# Parabolic bands in the realizability limits of a six-moment closure

**The limits.** I write $\varepsilon\ge 0$ for the carrier energy above the band edge and $\langle\cdot\rangle$ for the average over a normalised nonnegative distribution. The closure is

$$\langle\varepsilon\rangle=\tfrac32 kT,\quad \langle\varepsilon^2\rangle=\tfrac{15}{4}(kT)^2 b,\quad \langle\varepsilon^3\rangle=\tfrac{105}{8}(kT)^3 b^c .$$

Two averages cannot be negative: $\langle(\varepsilon-\langle\varepsilon\rangle)^2\rangle$, and $\langle\varepsilon(\varepsilon-\lambda)^2\rangle$ with $\lambda=\langle\varepsilon^2\rangle/\langle\varepsilon\rangle$. They give $\langle\varepsilon^2\rangle\ge\langle\varepsilon\rangle^2$ and $\langle\varepsilon\rangle\langle\varepsilon^3\rangle\ge\langle\varepsilon^2\rangle^2$, hence

$$b\ge\tfrac35,\qquad b^{\,c-2}\ge\tfrac57 .$$

For $c=3$ this requires $b\ge 5/7$. For $c<2$ it sets a ceiling, $b\le(7/5)^{1/(2-c)}$.

**Where the assumption enters.** The two inequalities hold for any band. The prefactors $3/2$, $15/4$ and $105/8$ do not: they are Maxwellian moments for a density of states $\propto\sqrt{\varepsilon}$, so they assume a parabolic band.

I drop that and take $\varepsilon(1+\alpha\varepsilon)=\hbar^2k^2/2m^*$. Then $k^2\,dk/d\varepsilon$ gives a density of states $\propto\sqrt{\varepsilon(1+\alpha\varepsilon)}\,(1+2\alpha\varepsilon)$. With $x=\varepsilon/kT$ and $u=\alpha kT$, the Maxwellian moments become

$$\mu_n=(kT)^n\frac{K_n}{K_0},\qquad K_n=\int_0^\infty x^{n+1/2}\sqrt{1+ux}\,(1+2ux)\,e^{-x}dx .$$

My convention is that $b=1$ still denotes the Maxwellian of the band in use: $\langle\varepsilon\rangle=\mu_1$, $\langle\varepsilon^2\rangle=\mu_2 b$, $\langle\varepsilon^3\rangle=\mu_3 b^c$. The limits are now

$$b\ge\frac{\mu_1^2}{\mu_2},\qquad b^{\,c-2}\ge\frac{\mu_2^2}{\mu_1\mu_3}.$$

**First correction.** For small $u$,

$$\sqrt{1+ux}\,(1+2ux)=1+\tfrac52ux+\tfrac78u^2x^2+O(u^3x^3).$$

Integrating term by term,

$$\frac{K_n}{\Gamma(n+\frac32)}=1+\tfrac52u\left(n+\tfrac32\right)+\tfrac78u^2\left(n+\tfrac32\right)\left(n+\tfrac52\right)+O(u^3).$$

I take the logarithm and subtract the $n=0$ value. Relative to its parabolic value, $\ln\mu_n$ shifts by

$$\left(\tfrac52u-\tfrac{47}{8}u^2\right)n-\tfrac94u^2n^2+O(u^3).$$

The part linear in $n$ is a rescaling of $T$ and cancels from both limits, so the first-order correction vanishes. The $n^2$ part contributes $+\tfrac92u^2$ to the logarithm of each bound:

$$b\ge\tfrac35\left(1+\tfrac92u^2\right),\qquad b^{\,c-2}\ge\tfrac57\left(1+\tfrac92u^2\right),$$

up to $O(u^3)$. Both limits tighten. For $c<2$ the ceiling falls by the relative amount $9u^2/[2(2-c)]$.

**Size at $b=1$.** I model low-field silicon electrons as a Maxwellian at 300 K with an assumed $\alpha=$ 0.5 eV$^{-1}$. Then $u=$ 0.0129.

| Relative rise of the bound | Value |
|---|---|
| Leading term $\tfrac92u^2$, both bounds | 7.52 × 10⁻⁴ |
| Integrals $K_n$, bound on $b$ | 6.78 × 10⁻⁴ |
| Integrals $K_n$, bound on $b^{c-2}$ | 6.47 × 10⁻⁴ |

The leading term overestimates the second rise by 16%. For $c=3$ the integrals move the floor from 0.71429 to 0.71475. That uses up 0.16% of the distance between the parabolic floor and $b=1$. In this model the near-Maxwellian state therefore stays inside both limits, and at $b=1$ the second one reads the same for every $c$, because $b^{c-2}=1$.

The relative rise of each bound over its parabolic value is plotted against the temperature of the Maxwellian, with $\alpha=$ 0.5 eV$^{-1}$ held fixed. The leading term $\tfrac92u^2$ runs close to both integral results at low temperature and increasingly overestimates them as $T$ grows.

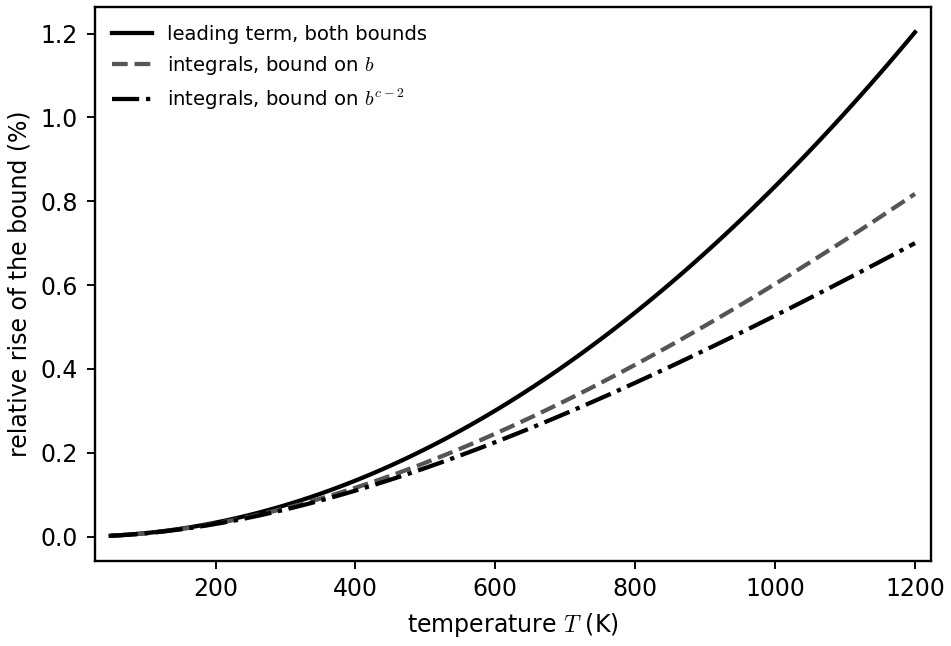

